Density functional theory replaces interacting electrons with independent ones, moving in a potential chosen to give the same density. Add the tiniest average fraction $\delta$ of a second electron to a one-electron system, and theory says this potential rises by the same amount, $\Delta_{xc}$, everywhere. How can almost nothing lift all of space?

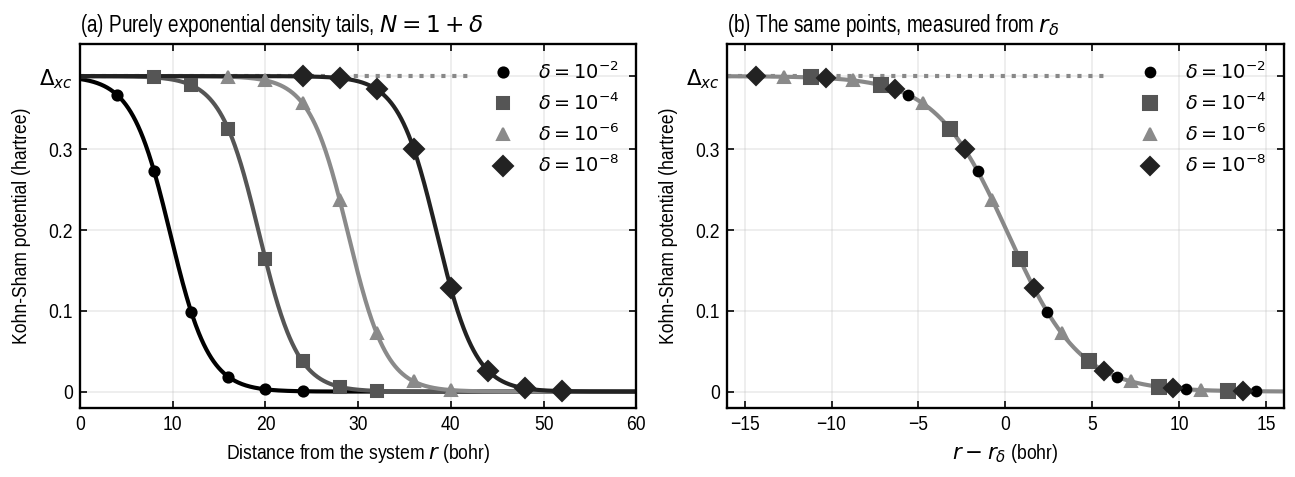

Stand at 20 bohr in panel (a) and go straight up, from curve to curve. Each curve you meet belongs to a smaller $\delta$, and the last two are nearly at full height. Now follow any single curve to the right: it always comes down to zero. "Everywhere" means every place you name in advance, never all places at once.

The edge sits where two densities balance. The second electron is more loosely bound, so its density thins out more slowly and wins far away, however small its share. Both tails are modelled here as pure exponentials, so each hundredfold cut in $\delta$ moves the edge outward by the same distance. Read off that step: two more of them, to $\delta=10^{-12}$, would bring the edge close to the right-hand border of panel (a). In a real system the starting position would differ.

Panel (b) measures distance from the balance point $r_\delta$. All four edges become one: the plateau spreads, but its slope never sharpens or softens.